# Broken-symmetry state and extraction of the exchange constant

## Conventions and premises

Spins are measured in units of $\hbar$. Two centres A and B carry spins $S_A\ge S_B\ge\tfrac12$, the total spin is $\hat{\mathbf S}$, and

$$M=S_A-S_B,\qquad S_{\max}=S_A+S_B,\qquad m=2S_A,\qquad n=2S_B .$$

The exchange constant $J$ is defined by the Heisenberg Hamiltonian

$$\hat H=E_c-2J\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B ,\tag{1}$$

where $E_c$ is a constant. If the coupling is written as $-J'\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B$ or as $+J''\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B$, then $J'=2J$ and $J''=-2J$. A high-spin (HS) and a broken-symmetry (BS) state, with energy expectation values $E_{\rm HS}$ and $E_{\rm BS}$, are defined in two descriptions.

**Spin model.** With $|s,\mu\rangle$ a state of spin $s$ and projection $\mu$,

$$|{\rm HS}\rangle=|S_A,S_A\rangle|S_B,S_B\rangle,\qquad |{\rm BS}\rangle=|S_A,S_A\rangle|S_B,-S_B\rangle .$$

The second is the Néel product state. Its total projection is $M$.

**Determinants.** Here $m$ electrons of spin $\alpha$ occupy orthonormal spatial orbitals $a_i$ associated with A, and $n$ electrons of spin $\beta$ occupy orthonormal spatial orbitals $b_j$ associated with B. The BS state is the normalised Slater determinant

$$\Psi_{\rm BS}=|a_1\alpha\,\cdots\,a_m\alpha\;\,b_1\beta\,\cdots\,b_n\beta| ,\tag{2}$$

again with projection $M$. The two sets may overlap; the singular values of the matrix $O_{ij}=\langle a_i|b_j\rangle$ are $T_1,\dots,T_n$. A core of doubly occupied orbitals, orthogonal to all $a_i$ and $b_j$, may be present and is not written. Three premises are used for this description.

- **P1.** The electronic Hamiltonian commutes with every component of the total spin, and both states are taken at the same nuclear positions.
- **P2.** The $m+n$ orbitals $a_i$, $b_j$ are linearly independent. The HS state is the determinant with the same core and one $\alpha$ electron in each orbital of an orthonormal basis of their span.
- **P3 (interval rule).** The energy expectation values $E_S$ of the normalised components of $\Psi_{\rm BS}$ with total spin $S$ have the form $E_S=\text{const}-JS(S+1)$. This is the form of the spectrum of (1), and it defines $J$ for the determinants.

## Statement

**1. Spin of the broken-symmetry state.** The Néel state has

$$\langle\hat S^2\rangle_{\rm BS}=M(M+1)+2S_B ,\tag{3}$$

and the determinant (2) has

$$\langle\hat S^2\rangle_{\rm BS}=M(M+1)+2S_B-\sum_{j=1}^nT_j^2 .\tag{4}$$

In both descriptions $\langle\hat S^2\rangle_{\rm HS}=S_{\max}(S_{\max}+1)$.

**2. Exchange constant.** In the spin model, and for determinants under P1 to P3, $J$ is given by the Yamaguchi formula

$$J=\frac{E_{\rm BS}-E_{\rm HS}}{D},\qquad D=\langle\hat S^2\rangle_{\rm HS}-\langle\hat S^2\rangle_{\rm BS}.\tag{5}$$

The denominator is

$$D=4S_AS_B+\sum_{j=1}^nT_j^2 ,\tag{6}$$

which tends to the spin-model value $4S_AS_B$ as the overlaps tend to zero.

**3. Low-spin energy.** Under the same premises, the level of the ladder with the smallest total spin, $S=M$, lies at

$$E_M=E_{\rm HS}+2S_B(2S_A+1)\,J=E_{\rm BS}+\Big(2S_B-\sum_jT_j^2\Big)J .\tag{7}$$

**4. Without the interval rule.** Under P1 and P2 alone, the quotient in (5) is a weighted mean, with non-negative weights, of the constants that the individual gaps $E_S-E_{\rm HS}$ define.

## Proof

### Step 1. Spectrum of the spin model

The operators of different centres commute, so squaring $\hat{\mathbf S}=\hat{\mathbf S}_A+\hat{\mathbf S}_B$ gives

$$\hat S^2=S_A(S_A+1)+S_B(S_B+1)+2\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B .\tag{8}$$

Eliminating the scalar product from (1),

$$\hat H=E_c+J\,[S_A(S_A+1)+S_B(S_B+1)]-J\hat S^2 .\tag{9}$$

By the addition theorem for angular momenta, $S$ takes the values $M,M+1,\dots,S_{\max}$. The levels are therefore $E_S=\text{const}-JS(S+1)$, with spacings $E_S-E_{S-1}=-2JS$. For $J>0$ the lowest level has $S=S_{\max}$ (ferromagnetic coupling), and for $J<0$ it has $S=M$ (antiferromagnetic coupling).

### Step 2. The Néel state

The ladder operators act as

$$\hat S_\pm|s,\mu\rangle=\sqrt{(s\mp\mu)(s\pm\mu+1)}\;|s,\mu\pm1\rangle ,\tag{10}$$

and in terms of them

$$\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B=\hat S_{Az}\hat S_{Bz}+\tfrac12\big(\hat S_{A+}\hat S_{B-}+\hat S_{A-}\hat S_{B+}\big).$$

On $|{\rm HS}\rangle$ both spin-flip terms vanish, because each raises a projection that is already maximal. This state is thus an eigenstate of the scalar product with eigenvalue $S_AS_B$, and (8) gives it $\hat S^2=S_{\max}(S_{\max}+1)$.

On $|{\rm BS}\rangle$ the first spin-flip term vanishes. The second has the amplitude $\tfrac12\sqrt{2S_A}\sqrt{2S_B}$, so

$$\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B|{\rm BS}\rangle=-S_AS_B|{\rm BS}\rangle+\sqrt{S_AS_B}\;|S_A,S_A-1\rangle|S_B,-S_B+1\rangle .\tag{11}$$

The last state is orthogonal to $|{\rm BS}\rangle$. Hence the Néel state is not an eigenstate of $\hat S^2$, although $\hat H$ commutes with $\hat S^2$; this is the broken symmetry. The expectation value of the scalar product is $-S_AS_B$, and (8) gives

$$\langle\hat S^2\rangle_{\rm BS}=(S_A-S_B)^2+S_A+S_B=M(M+1)+2S_B ,$$

where $S_A+S_B=M+2S_B$ was used. This is (3).

The scalar product differs by $2S_AS_B$ between the two states. By (8) and (1),

$$D=4S_AS_B,\qquad E_{\rm BS}-E_{\rm HS}=4JS_AS_B ,$$

which proves (5) for the spin model.

### Step 3. Pairing the orbitals

By the singular value decomposition there are unitary matrices $U$ and $V$ such that $U^\dagger OV$ has the elements $T_j\delta_{ij}$ with $T_j\ge0$. Transform the $a_i$ with $U$ and the $b_j$ with $V$. This multiplies (2) by the phase factor $\det U\det V$ and changes no expectation value. The orbitals may therefore be taken to satisfy

$$\langle a_i|b_j\rangle=T_j\,\delta_{ij}.$$

The trace of $O^\dagger O$ is invariant under the transformation, so $\sum_jT_j^2=\sum_{i,j}|O_{ij}|^2$ can be evaluated with the original orbitals as well.

The Cauchy–Schwarz inequality gives $T_j\le1$. Equality would mean $b_j=a_j$, which P2 excludes. Define

$$x_j=1-T_j^2>0,\qquad c_j=\frac{b_j-T_ja_j}{\sqrt{x_j}} .$$

The pairing relation gives $\langle a_i|c_j\rangle=0$ and $\langle c_i|c_j\rangle=\delta_{ij}$. The $a_i$ and $c_j$ thus form an orthonormal basis of the span named in P2, and

$$\Psi_{\rm HS}=|a_1\alpha\,\cdots\,a_m\alpha\;\,c_1\alpha\,\cdots\,c_n\alpha| .$$

This determinant has projection $S_{\max}$ and is annihilated by $\hat S_+$, so its total spin is $S_{\max}$.

### Step 4. Raising the spin of the determinant

The operator $\hat S_+$ is a sum of one-electron operators. Acting on a determinant, it gives a sum of determinants, in each of which one $\beta$ spin orbital has been turned into its $\alpha$ partner. A core orbital contributes nothing, because its $\alpha$ partner is occupied and the determinant acquires two equal columns. For the other orbitals,

$$b_j\beta\;\longrightarrow\;b_j\alpha=T_j\,a_j\alpha+\sqrt{x_j}\;c_j\alpha .$$

The first term again duplicates an occupied spin orbital and drops out. Each flip therefore replaces $b_j\beta$ by $c_j\alpha$ and supplies the factor $\sqrt{x_j}$.

Let $\Psi_L$ be the determinant in which this replacement has been made, in place, for every $j$ in a subset $L$ of $\{1,\dots,n\}$. A subset of $k$ elements is reached in $k!$ orders, so

$$\hat S_+^k\Psi_{\rm BS}=k!\sum_{|L|=k}\Big(\prod_{j\in L}\sqrt{x_j}\Big)\Psi_L .\tag{12}$$

The spin orbitals $a_i\alpha$, $c_j\alpha$ and $b_j\beta$ form an orthonormal set, and different $L$ select different members of it. The $\Psi_L$ are therefore orthonormal, and

$$\big\|\hat S_+^k\Psi_{\rm BS}\big\|^2=(k!)^2e_k,\qquad e_k=\sum_{|L|=k}\;\prod_{j\in L}x_j .\tag{13}$$

The $e_k$ are the elementary symmetric polynomials of the $x_j$, with $e_0=1$ and $e_k=0$ for $k>n$.

Now use $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$ and $\hat S_-=\hat S_+^\dagger$. The case $k=1$ of (13) gives

$$\langle\hat S^2\rangle_{\rm BS}=M(M+1)+e_1=M(M+1)+n-\sum_jT_j^2 ,$$

which is (4), since $n=2S_B$. At zero overlap it reduces to (3). Further,

$$S_{\max}(S_{\max}+1)-M(M+1)=4S_AS_B+2S_B ,\tag{14}$$

and subtracting $e_1$ from this gives (6).

### Step 5. Weights of the spin components

Expand the determinant in normalised eigenfunctions of $\hat S^2$ with projection $M$:

$$\Psi_{\rm BS}=\sum_S\sqrt{w_S}\;\Phi_S,\qquad w_S\ge0,\qquad\sum_Sw_S=1 .$$

A spin cannot be smaller than its projection, so $S=M+r$ with $r=0,1,2,\dots$ Applying (10) $k$ times,

$$\big\|\hat S_+^k\Phi_S\big\|^2=\prod_{l=0}^{k-1}(r-l)(2M+r+l+1)=(k!)^2\binom rk\binom{2M+r+k}{k}.\tag{15}$$

This is positive for $r\ge k$ and zero for $r<k$. Raising does not change $S$, so the raised components remain mutually orthogonal and their squared norms add. Comparison with (13) gives

$$\sum_{r\ge k}\binom rk\binom{2M+r+k}{k}\,w_{M+r}=e_k .\tag{16}$$

For $k=n+1$ the right side is zero and no term on the left is negative. All weights with $r>n$, that is with $S>S_{\max}$, therefore vanish. The equations for $k=n,n-1,\dots,0$ form a triangular system that fixes the remaining weights one after another. The first of them yields

$$w_{S_{\max}}=\binom{m+n}{n}^{-1}\prod_{j=1}^nx_j>0 .\tag{17}$$

Since $D>0$ by (6), some weight also lies at $S<S_{\max}$. The determinant, like the Néel state, is thus a mixture of different total spins.

### Step 6. The top component has the high-spin energy

For $k=n$ the sum in (12) has a single term, and its determinant is $\Psi_{\rm HS}$. By (15), $\hat S_+^n$ annihilates every component with $S<S_{\max}$. Hence $\Psi_{\rm HS}$ is proportional to $\hat S_+^n\Phi_{S_{\max}}$.

On states with $S=S_{\max}$ and projection $M$, the operator $\hat S_-^n\hat S_+^n$ is multiplication by the positive number $\lambda$ given by (15) with $r=k=n$. By P1 the electronic Hamiltonian $\hat H_{\rm el}$ commutes with $\hat S_\pm$. Writing $\Phi$ for $\Phi_{S_{\max}}$,

$$E_{\rm HS}=\frac{\langle\Phi|\hat S_-^n\hat H_{\rm el}\hat S_+^n|\Phi\rangle}{\langle\Phi|\hat S_-^n\hat S_+^n|\Phi\rangle}=\frac{\lambda\,\langle\Phi|\hat H_{\rm el}|\Phi\rangle}{\lambda}=E_{S_{\max}} .\tag{18}$$

### Step 7. Extraction of the exchange constant

By P1, $\hat H_{\rm el}$ has no matrix elements between different total spins. The energy and the squared spin are then averages with the same weights:

$$E_{\rm BS}=\sum_Sw_SE_S,\qquad\langle\hat S^2\rangle_{\rm BS}=\sum_Sw_S\,S(S+1).$$

Put $d_S=S_{\max}(S_{\max}+1)-S(S+1)$. Because the weights sum to one,

$$E_{\rm BS}-E_{\rm HS}=\sum_Sw_S\,(E_S-E_{\rm HS}),\qquad D=\sum_Sw_S\,d_S .\tag{19}$$

Premise P3 together with (18) gives

$$E_S-E_{\rm HS}=J\,d_S .\tag{20}$$

The first sum in (19) is therefore $J$ times the second. Division by $D>0$ proves (5); the individual weights have cancelled.

Setting $S=M$ in (20) and using (14) gives the first form of (7). Substituting $E_{\rm HS}=E_{\rm BS}-JD$ gives the second. The bracket in that form equals $\sum_jx_j>0$, so for $J<0$ the BS energy lies above $E_M$.

The condition $0\le T_j<1$ also bounds the effect of overlap:

$$4S_AS_B\le D<2S_B(2S_A+1).$$

For a given energy difference, $J$ thus equals the zero-overlap value $J_0=(E_{\rm BS}-E_{\rm HS})/(4S_AS_B)$ multiplied by a factor greater than $2S_A/(2S_A+1)$ and not greater than one.

The root-mean-square overlap $T$, defined by $nT^2=\sum_jT_j^2$, is varied in the plot of this factor at a fixed energy difference; by (6) the factor is $J/J_0=2S_A/(2S_A+T^2)$, whatever the value of $S_B$. The curves leave one quadratically and approach their lower bounds as $T\to1$, so overlap matters most for small spins: the bound is $1/2$ for $S_A=1/2$ but $5/6$ for $S_A=5/2$. The vertical line marks $T=$ 0.11, which follows from the overlaps assumed in the Mn₂ model below.

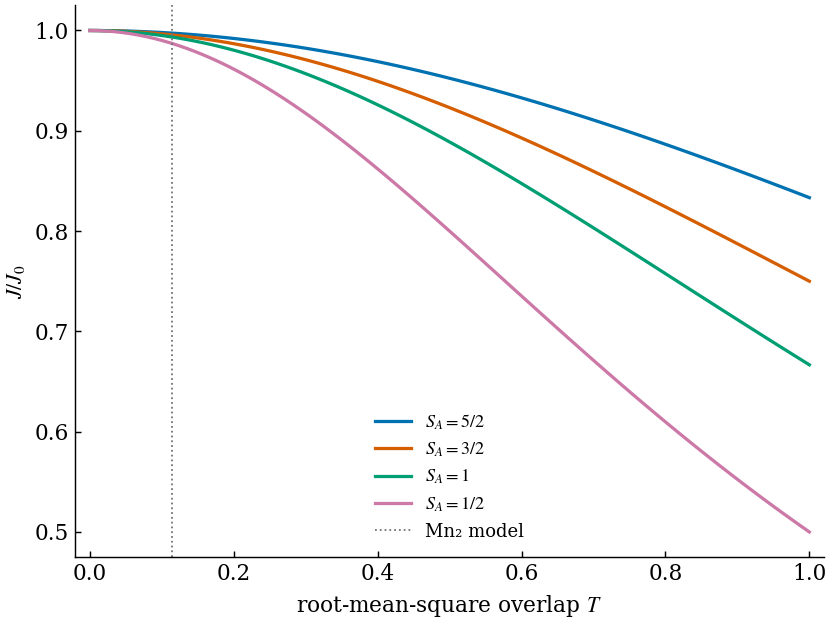

### Step 8. The quotient without the interval rule

Drop P3, and define for each component with $S<S_{\max}$ its own constant $J_S=(E_S-E_{\rm HS})/d_S$. Equations (18) and (19) rest on P1 and P2, so they still hold, and

$$\frac{E_{\rm BS}-E_{\rm HS}}{D}=\sum_{S<S_{\max}}p_SJ_S,\qquad p_S=\frac{w_Sd_S}{D}\ge0,\qquad\sum_{S<S_{\max}}p_S=1 .$$

This proves statement 4. The quotient lies between the smallest and the largest $J_S$. For $S_B=\tfrac12$ the sum has a single term, and P3 then imposes no restriction.

For larger spins P3 is a real condition. To see this, add a term $K(\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B)^2$ to (1). Its expectation value is $KS_A^2S_B^2$ in the HS state. In the Néel state it is $K$ times the squared norm of (11), namely $K(S_A^2S_B^2+S_AS_B)$. The energy difference becomes $(4J+K)S_AS_B$, so the quotient (5) returns $J+K/4$, and the two energies do not separate $J$ from $K$.

## Numerical illustration: a model of Mn₂

The model assumes five singly occupied $3d$ orbitals with parallel spins on each manganese atom and places all other electrons in the core. The assumed spins are thus $S_A=$ 2.5 and $S_B=$ 2.5, so that $m=n=5$, $M=0$ and $S_{\max}=5$. Premises P1 to P3 are taken to hold.

The assumed overlaps of the paired orbitals are 0.20 for the $\sigma$ pair, 0.10 for each of the two $\pi$ pairs and 0.05 for each of the two $\delta$ pairs. The assumed energy difference $E_{\rm BS}-E_{\rm HS}$ is −30 meV. All results below belong to this model.

**Squared spins.** The HS state has $\langle\hat S^2\rangle_{\rm HS}=$ 30, and by (3) the Néel state has $\langle\hat S^2\rangle_{\rm BS}=5$. The overlaps give $\sum_jT_j^2=$ 0.065, so by (4) the determinant has $\langle\hat S^2\rangle_{\rm BS}=$ 4.935. The denominator is $D=$ 25.065, against 25 at zero overlap.

**Exchange constant.** Equation (5) gives $J=$ −1.197 meV, or $J/hc=$ −9.65 cm⁻¹. The coupling is antiferromagnetic. The zero-overlap denominator would give $J_0=$ −1.200 meV, larger in magnitude by 0.26 %.

**Spin content and ladder.** For $M=0$, equation (16) reads

$$\sum_{S=k}^{5}\binom Sk\binom{S+k}{k}\,w_S=e_k,\qquad k=0,\dots,5,$$

with $e_k=\binom5k$ at zero overlap. Its solutions and the energies (20) are:

| $S$ | $w_S$, zero overlap | $w_S$, assumed overlaps | $E_S-E_{\rm HS}$ (meV) |
|---|---|---|---|
| 0 | 0.1667 | 0.1689 | -35.91 |
| 1 | 0.3571 | 0.3599 | -33.51 |
| 2 | 0.2976 | 0.2968 | -28.73 |
| 3 | 0.1389 | 0.1363 | -21.54 |
| 4 | 0.0357 | 0.0343 | -11.97 |
| 5 | 0.0040 | 0.0037 | 0 |

The largest component of the BS state is the triplet. The overlaps raise the singlet weight and lower the weight of $S=5$. Averaging the last column with the weights of the overlapping determinant returns -30.00 meV, the assumed $E_{\rm BS}-E_{\rm HS}$, as (19) requires.

The lowest level of the ladder is the singlet. By (7) it lies 35.9 meV below the HS state and 5.91 meV below the BS energy, and the triplet lies $-2J=$ 2.39 meV above it.